# Mask-function filtering of projectors

A projector $\beta$ of the projector augmented-wave (PAW) method acts on a pseudo-wavefunction $\psi$ through the overlap $\int\beta\psi\,d^3r$. We construct a function $\chi$ that vanishes outside a prescribed sphere and whose sum with $\psi$ over a real-space grid reproduces this overlap within a derived bound. For a truncated Gaussian mask we then choose the width that gives this bound its best exponential rate of decay with the radius of the sphere.

## Conventions and premises

The atom is at the origin, $r=|\mathbf r|$ and $q=|\mathbf q|$. The Fourier pair is

$$\tilde v(\mathbf q)=\int v(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r,\qquad v(\mathbf r)=\int\tilde v(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r}\,\frac{d^3q}{(2\pi)^3}.\tag{1}$$

For square-integrable $v$ and $w$, Parseval's theorem and the convolution theorem read

$$\|v\|^2\equiv\int|v|^2\,d^3r=\int|\tilde v|^2\,\frac{d^3q}{(2\pi)^3},\qquad \widetilde{vw}(\mathbf q)=\int\tilde v(\mathbf q-\mathbf q')\,\tilde w(\mathbf q')\,\frac{d^3q'}{(2\pi)^3}.\tag{2}$$

A function is called *band-limited to* $k$ if its transform vanishes for $q>k$. The operator $P_k$ multiplies the transform by the step function $\theta(k-q)$. By Parseval's theorem it is an orthogonal projection, so neither $P_k$ nor $1-P_k$ increases a norm. The triangle inequality, applied to the wave vectors in the convolution, gives two rules.

- **Rule A.** If $v$ is band-limited to $k_1$ and $w$ to $k_2$, then $vw$ is band-limited to $k_1+k_2$.
- **Rule B.** If $v$ is band-limited to $k_1$ and $\tilde w$ vanishes for $q\le k_2$, with $k_2>k_1$, then the transform of $vw$ vanishes for $q\le k_2-k_1$.

The derivation rests on four premises.

1. The projector is $\beta(\mathbf r)=\beta_l(r)Y_{l\mu}(\hat{\mathbf r})$, with $Y_{l\mu}$ a real spherical harmonic normalised on the unit sphere. It is real and continuous, and it vanishes for $r\ge r_c$.
2. The wavefunctions are built from plane waves with $q\le G$, where $\mathbf q$ includes the Bloch vector. In terms of the cutoff energy, $G=\sqrt{2m_eE_{\rm cut}}/\hbar$.
3. The grid is simple cubic with spacing $h$ and has an arbitrary offset $\mathbf s$ from the atom. It is fine enough that $G<\pi/h$.
4. The mask $m(r)$ is a real, spherically symmetric function. It is continuous and positive for $r\le R_0$ and zero for $r>R_0$, with $R_0>r_c$.

## What the grid requires of a projector

On the grid, the integral of a function $F$ is replaced by

$$S_h[F]=h^3\sum_{\mathbf n}F(\mathbf s+h\mathbf n),$$

where $\mathbf n$ runs over all integer triples. This sum is periodic in $\mathbf s$, and its Fourier coefficients are the values of $\tilde F$ at the vectors $\mathbf K=(2\pi/h)\mathbf n$. Its Fourier series is Poisson's summation formula,

$$S_h[F]=\sum_{\mathbf K}\tilde F(\mathbf K)\,e^{i\mathbf K\cdot\mathbf s}.\tag{3}$$

The formula holds for integrable band-limited $F$, for which the series is finite. It also holds for bounded $F$ of bounded support that is continuous at the grid points, if the series is summed with a factor $e^{-\eta K^2}$ and $\eta\to0^+$.

Suppose that $F$ is integrable and band-limited to $2\pi/h$. Its transform is then continuous, so it vanishes on the sphere $q=2\pi/h$ as well as outside it. Every nonzero $\mathbf K$ has $K\ge2\pi/h$, and (3) reduces to the term $\mathbf K=0$:

$$S_h[F]=\int F\,d^3r.\tag{4}$$

If $v$ is square-integrable and band-limited to $\pi/h$, Rule A allows the choice $F=|v|^2$, which gives

$$S_h\big[|v|^2\big]=\|v\|^2.\tag{5}$$

Now apply (3) to the product of the projector with one plane wave of the basis. The transform of $\beta e^{i\mathbf q\cdot\mathbf r}$ at $\mathbf K$ is $\tilde\beta(\mathbf K-\mathbf q)$, so

$$S_h\big[\beta e^{i\mathbf q\cdot\mathbf r}\big]=\tilde\beta(-\mathbf q)+\sum_{\mathbf K\ne0}\tilde\beta(\mathbf K-\mathbf q)\,e^{i\mathbf K\cdot\mathbf s}.\tag{6}$$

The first term is the desired overlap. The remaining terms are the aliasing error, and their phases make the result depend on the position of the atom relative to the grid. Since $q\le G$, their arguments obey

$$|\mathbf K-\mathbf q|\ge Q\equiv\frac{2\pi}{h}-G.\tag{7}$$

Premise 3 gives $Q>G$, and reciprocal space divides into three regions. For $q\le G$, a replacement $\chi$ should have the same transform as $\beta$. For $q\ge Q$, its transform should vanish. In the shell $G<q<Q$ the transform may be changed freely, because this shell does not enter (6).

For the grid sum to have a finite number of terms, we also require $\chi$ to have bounded support. By the Paley–Wiener theorem its transform is then an entire function, which cannot vanish on an open set unless it vanishes identically. A nonzero $\chi$ of bounded support therefore has some weight beyond $Q$, and the aim is to make that weight small.

## The construction

The filtered projector is made in three steps: divide by the mask, remove the Fourier components beyond a cutoff $q_c$, and multiply by the mask again. In symbols,

$$g=\frac{\beta}{m},\qquad f=P_{q_c}\,g,\qquad \chi=m f.\tag{8}$$

The quotient is taken for $r<r_c$, where the mask is positive, and $g$ is set to zero elsewhere. Thus $g$ is continuous, has bounded support, and satisfies $\beta=mg$ in all space. Call the discarded part $u=g-f$. Because $P_{q_c}$ is an orthogonal projection,

$$\|f\|^2+\|u\|^2=\|g\|^2,\qquad \beta-\chi=m u.\tag{9}$$

The function $f$ is bounded, since it is the integral of a bounded transform over a finite ball. Multiplication by the mask therefore gives the first result:

$$\chi(\mathbf r)=0\quad\text{for }r>R_0.\tag{10}$$

This holds for every $q_c$ and for every mask allowed by premise 4.

All three steps preserve the angular dependence. Write $g=g_l(r)Y_{l\mu}$ and insert the expansion of a plane wave in spherical Bessel functions $j_l$ into (1). Orthonormality of the harmonics leaves

$$\tilde g(\mathbf q)=4\pi(-i)^l\,Y_{l\mu}(\hat{\mathbf q})\,\hat g_l(q),\qquad \hat g_l(q)=\int_0^{r_c}r^2j_l(qr)\,\frac{\beta_l(r)}{m(r)}\,dr.\tag{11}$$

The step function does not depend on the direction of $\mathbf q$. The inverse transform supplies a factor $4\pi i^l/(2\pi)^3$, and $(4\pi)^2/(2\pi)^3=2/\pi$. Hence $\chi=\chi_l(r)Y_{l\mu}$, with

$$\chi_l(r)=m(r)\,\frac{2}{\pi}\int_0^{q_c}q^2j_l(qr)\,\hat g_l(q)\,dq.\tag{12}$$

The construction thus consists of two radial integrals, and $f$, $u$ and $\chi$ are real.

## The transform as a convolution

Apply the convolution theorem to $\chi=mf$ and to $\beta-\chi=mu$. The transform of $f$ equals $\tilde g$ inside the ball of radius $q_c$ and vanishes outside it, and the reverse is true of $u$. Therefore

$$\tilde\chi(\mathbf q)=\int_{q'\le q_c}\tilde m(\mathbf q-\mathbf q')\,\tilde g(\mathbf q')\,\frac{d^3q'}{(2\pi)^3},\tag{13}$$

$$\tilde\beta(\mathbf q)-\tilde\chi(\mathbf q)=\int_{q'>q_c}\tilde m(\mathbf q-\mathbf q')\,\tilde g(\mathbf q')\,\frac{d^3q'}{(2\pi)^3}.\tag{14}$$

Choose a margin $\Delta$ with $0<\Delta<q_c$. If $q>q_c+\Delta$, every point of the domain in (13) has $|\mathbf q-\mathbf q'|\ge q-q'>\Delta$. If $q\le q_c-\Delta$, every point of the domain in (14) has $|\mathbf q-\mathbf q'|\ge q'-q>\Delta$. Consequently, for a given $g$, **the components of $\chi$ beyond $q_c+\Delta$ and the change of the projector below $q_c-\Delta$ are both set by the tail of $\tilde m$ beyond $\Delta$.**

These two regions cover those singled out by the grid if $q_c-\Delta\ge G$ and $q_c+\Delta\le Q$. Subtracting the inequalities gives $2\Delta\le Q-G$. The largest margin is reached when both are equalities:

$$q_c=\frac{G+Q}{2}=\frac{\pi}{h},\qquad \Delta=\frac{Q-G}{2}=\frac{\pi}{h}-G.\tag{15}$$

We adopt these values from here on. The two errors are measured by

$$W=\|(1-P_Q)\chi\|,\qquad L=\|P_G(\chi-\beta)\|.\tag{16}$$

Here $W^2$ is the weight of $\chi$ beyond $q_c+\Delta$, and $L$ is the norm of the change made inside the basis sphere.

## Bounds from the tail of the mask

Suppose that the mask can be split as

$$m=m_0+\delta,\qquad |\delta(\mathbf r)|\le\varepsilon\ \text{ for all }\mathbf r,\tag{17}$$

where $m_0$ is real, square-integrable and band-limited to $\Delta$. Beyond $\Delta$ we then have $\tilde\delta=\tilde m$, so $\delta$ carries the whole tail and $\varepsilon$ measures its size. The part $m_0$ is bounded because $m$ and $\delta$ are.

In $\chi=m_0f+\delta f$, the first term is band-limited to $q_c+\Delta=Q$ by Rule A, and $1-P_Q$ annihilates it. In $\beta-\chi=m_0u+\delta u$, the first term has no components with $q\le q_c-\Delta=G$ by Rule B, and $P_G$ annihilates it. The projections do not increase the norms of the remaining terms, so

$$W\le\|\delta f\|\le\varepsilon\|f\|,\qquad L\le\|\delta u\|\le\varepsilon\|u\|.\tag{18}$$

Squaring, adding and using (9) gives

$$\sqrt{W^2+L^2}\le\varepsilon\,\|g\|.\tag{19}$$

The same $\varepsilon$ controls the overlap evaluated on the grid. Let $\psi$ be square-integrable and band-limited to $G$, and define the error

$$E[\psi]=S_h[\chi\psi]-\int\beta\psi\,d^3r.$$

Insert $\chi=m_0f+\delta f$ and $\beta=m_0f+m_0u+\delta g$:

$$E[\psi]=\Big(S_h[m_0f\psi]-\int m_0f\psi\,d^3r\Big)-\int m_0u\psi\,d^3r+S_h[\delta f\psi]-\int\delta g\psi\,d^3r.$$

The product $m_0f\psi$ is integrable, because $m_0$ is bounded and the other two factors are square-integrable. It is band-limited to $\Delta+q_c+G=2\pi/h$, so the bracket vanishes by (4). The product $m_0\psi$ is band-limited to $\Delta+G=q_c$, whereas $\tilde u$ vanishes in that ball. The two functions are orthogonal, and the next integral vanishes too.

The last two terms are bounded with $|\delta|\le\varepsilon$ and the Cauchy–Schwarz inequality, once for the sum and once for the integral. Both $f$ and $\psi$ are band-limited to $\pi/h$, so (5) turns their grid norms into $\|f\|$ and $\|\psi\|$. The result is

$$|E[\psi]|\le\varepsilon\,\big(\|f\|+\|g\|\big)\,\|\psi\|,\tag{20}$$

for every offset $\mathbf s$ of the grid.

To carry this over to the plane waves of the basis, let $e(\mathbf q)=S_h[\chi e^{i\mathbf q\cdot\mathbf r}]-\tilde\beta(-\mathbf q)$. By linearity, $E[\psi]=\int e\,\tilde\psi\,d^3q/(2\pi)^3$. Choosing $\tilde\psi=e^*$ for $q\le G$ and zero elsewhere, (20) becomes

$$\int_{q\le G}|e(\mathbf q)|^2\,\frac{d^3q}{(2\pi)^3}\le\varepsilon^2\big(\|f\|+\|g\|\big)^2.\tag{21}$$

## The truncated Gaussian mask

Take the mask to be a Gaussian cut off at $R_0$,

$$m(r)=\gamma(r)\,\theta(R_0-r),\qquad \gamma(r)=e^{-ar^2/R_0^2},\qquad a>0,\tag{22}$$

with $\theta(0)=1$. The transform of the uncut Gaussian is a product of three one-dimensional Gaussian integrals:

$$\tilde\gamma(p)=\Big(\frac{\pi R_0^2}{a}\Big)^{3/2}e^{-p^2R_0^2/(4a)}.\tag{23}$$

Choose $m_0=P_\Delta\gamma$ in (17). The remainder then has two parts,

$$\delta=(1-P_\Delta)\gamma-(\gamma-m).\tag{24}$$

The part $\gamma-m$ is the piece of the Gaussian cut away in real space. It is zero for $r\le R_0$ and smaller than $e^{-a}$ outside.

The part $(1-P_\Delta)\gamma$ is the piece that lies beyond $\Delta$ in reciprocal space. Since $\tilde\gamma$ is positive, the modulus of this part is largest at $\mathbf r=0$, where all the phases in (1) equal one. Its value there is

$$T=\frac{1}{2\pi^2}\Big(\frac{\pi R_0^2}{a}\Big)^{3/2}\int_\Delta^\infty p^2e^{-p^2R_0^2/(4a)}\,dp.$$

Substitute $t=p^2R_0^2/(4a)$, for which $p^2dp=\tfrac12(4a/R_0^2)^{3/2}\sqrt t\,dt$. The constants combine to $2/\sqrt\pi$, and one integration by parts gives

$$T(b)=\frac{2}{\sqrt\pi}\int_b^\infty\sqrt t\,e^{-t}\,dt=\operatorname{erfc}\sqrt b+2\sqrt{\frac b\pi}\,e^{-b},\qquad b=\frac{\Delta^2R_0^2}{4a}.\tag{25}$$

Adding the two parts, we see that (17) holds with

$$\varepsilon(a)=e^{-a}+T(b).\tag{26}$$

To isolate the exponential in $T$, put $t=b+\tau$ in (25) and use $\sqrt\tau\le\sqrt{b+\tau}\le\sqrt b+\sqrt\tau$. With $\int_0^\infty\sqrt\tau\,e^{-\tau}d\tau=\sqrt\pi/2$, this yields

$$e^{-b}\le T(b)\le\Big(1+2\sqrt{b/\pi}\Big)e^{-b}.\tag{27}$$

The tail of the mask is therefore governed by two exponentials: $e^{-a}$ from the step at $R_0$, and $e^{-\Delta^2R_0^2/(4a)}$ from the width of the Gaussian in reciprocal space. Raising $a$ lowers the first and raises the second.

## The balance

Define $x=\Delta R_0/2$. The two exponents have the fixed product $ab=x^2$, so the smaller of them cannot exceed $x$, and it equals $x$ when $a=b$. The larger of the two exponentials is thus least for

$$\boxed{a=\frac{\Delta R_0}{2}},\qquad\text{where}\quad e^{-a}=e^{-b}=e^{-\Delta R_0/2}.\tag{28}$$

The prefactor in (27) leaves this exponent unchanged. For any $a$, the lower bound in (27) gives $\varepsilon(a)\ge e^{-a}+e^{-b}\ge e^{-x}$. The upper bound, taken at $a=b=x$, completes the chain

$$e^{-x}\le\min_a\varepsilon(a)\le\varepsilon(x)\le2\Big(1+\sqrt{x/\pi}\Big)e^{-x}.\tag{29}$$

Both $-\ln\varepsilon(x)$ and $-\ln\min_a\varepsilon$, divided by $x$, therefore tend to one as $x\to\infty$. In this sense (28) is the optimum: it attains the best exponential rate of the bound.

At finite $x$, the minimum of (26) follows from $T'(b)=-(2/\sqrt\pi)\sqrt b\,e^{-b}$ and $db/da=-b/a$. Setting $d\varepsilon/da=0$ gives the condition

$$e^{\,b-a}=\frac{2}{\sqrt\pi}\,\frac{b^{3/2}}{a},\qquad b=\frac{x^2}{a},\tag{30}$$

and we denote the minimising value by $a_*$.

It remains to account for $\|g\|$ in (19), which also depends on $a$. Let $\rho=r_c/R_0<1$. On the support of the projector $1/m\le e^{a\rho^2}$, so

$$\|g\|\le e^{a\rho^2}\|\beta\|.\tag{31}$$

With this factor included, the two exponents in $\varepsilon\|g\|$ become $-a(1-\rho^2)$ and $-x^2/a+a\rho^2$. The first decreases with $a$ and the second increases, so the larger of the two is least where they cross. They cross at $a=x$, and the balance (28) is unchanged. Combining (19), (29) and (31) at this value gives

$$\sqrt{W^2+L^2}\le2\left(1+\sqrt{\frac{\Delta R_0}{2\pi}}\right)\exp\!\left[-\frac{\Delta}{2}\Big(R_0-\frac{r_c^2}{R_0}\Big)\right]\|\beta\|.\tag{32}$$

Equation (32) holds under premises 1 to 4, with the cutoff and margin (15) and the mask (22) at $a=\Delta R_0/2$. The projector enters its right-hand side through $r_c$ and $\|\beta\|$, so one mask serves all angular momenta and all radial shapes of the same range. The optimum refers to this common bound and not to the value of $W$ for a particular projector. The bound decreases exponentially with $R_0$, while the volume to be summed over, counted in grid cells, grows as $(4\pi/3)(R_0/h)^3$.

## Illustration: model oxygen projectors

Take a grid of spacing $h=$ 0.18 Å. We represent the $s$ and $p$ projectors of an oxygen atom by the assumed model form

$$\beta_l(r)=N_l\,r^l\Big(1-\frac{r^2}{r_c^2}\Big)\quad\text{for }r<r_c,\qquad l=0,1,\tag{33}$$

with $N_l$ fixed by $\|\beta\|=1$. The assumed projector radius is $r_c=$ 0.8 Å, the assumed mask radius is $R_0=$ 1.6 Å, and the assumed cutoff energy is 400 eV. All the results below belong to this model.

The basis sphere has the radius $G=$ 10.2 Å$^{-1}$, and by (7) aliasing begins at $Q=$ 24.7 Å$^{-1}$. Equation (15) gives $q_c=$ 17.5 Å$^{-1}$ and $\Delta=$ 7.21 Å$^{-1}$. The mask sphere has a volume of 2942 grid cells.

The balance (28) sets $a=$ 5.77. The step at the mask radius is then $e^{-a}=$ 0.00313, the reciprocal-space part is $T=$ 0.00917, and their sum is $\varepsilon=$ 0.0123. For comparison, (30) gives $a_*=$ 5.16 and $\varepsilon(a_*)=$ 0.0106. The simple rule thus gives a value of $\varepsilon$ that is 1.16 times the minimum.

The minimum of $\varepsilon(a)$ lies close to the crossing of its two parts, the falling step $e^{-a}$ and the rising reciprocal-space part $T(x^2/a)$, plotted here against $a$ at fixed $x=\Delta R_0/2=$ 5.77. The step dominates for a wide Gaussian (small $a$) and $T$ for a narrow one (large $a$). The balance (28) lies a little to the right of $a_*$, because it ignores the prefactor by which $T$ exceeds $e^{-b}$.

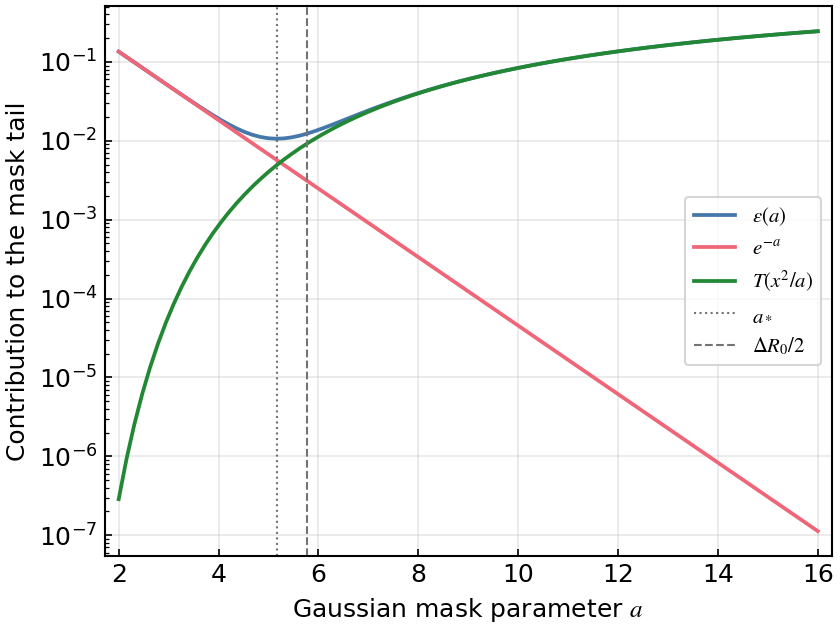

The filtered projectors follow by quadrature of (11) and (12). Let $\hat\chi_l$ and $\hat\beta_l$ be the radial transforms of $\chi_l$ and $\beta_l$, defined like $\hat g_l$ by an integral over the support of each function. Parseval's theorem turns (16) into

$$W^2=\int_0^{R_0}r^2\chi_l^2\,dr-\frac2\pi\int_0^Qq^2\hat\chi_l^2\,dq,\qquad L^2=\frac2\pi\int_0^Gq^2\big(\hat\chi_l-\hat\beta_l\big)^2dq.\tag{34}$$

The first expression, with $\beta$ in place of $\chi$, defines the corresponding norm $W_\beta$ of the unfiltered projector.

| Quantity | $l=0$ | $l=1$ |
|---|---|---|
| Norm of $g=\beta/m$ | 1.77 | 2.09 |
| Norm of the retained part $f$ | 1.76 | 2.06 |
| Norm of the discarded part $u$ | 0.173 | 0.320 |
| $W_\beta$, before filtering | 0.0279 | 0.0455 |
| $W$, after filtering | 3.01 × 10⁻⁵ | 1.56 × 10⁻⁵ |
| Bound (18) on $W$ | 0.0217 | 0.0254 |
| $L$ | 1.98 × 10⁻⁵ | 3.76 × 10⁻⁵ |
| Bound (18) on $L$ | 0.00213 | 0.00393 |

In both channels $W$ and $L$ lie below their bounds. The bound on $W$ is itself smaller than $W_\beta$, so (18) guarantees a reduction of the weight beyond $Q$. The computed $W$ is more than a hundred times smaller than $W_\beta$.

Finally, place the atom on a grid point and project the plane wave with $\mathbf q=0$ on the $s$ projector. From (33), the overlap to be reproduced is $\int\beta\,d^3r=(8\pi/15)\,N_0Y_{00}\,r_c^3$. Summing over the grid points gives a relative error $S_h[\beta]/\int\beta\,d^3r-1$ of −0.0013 for the unfiltered projector. For the filtered projector, which vanishes beyond 1.6 Å, the relative error $S_h[\chi]/\int\beta\,d^3r-1$ is 4.0 × 10⁻⁵.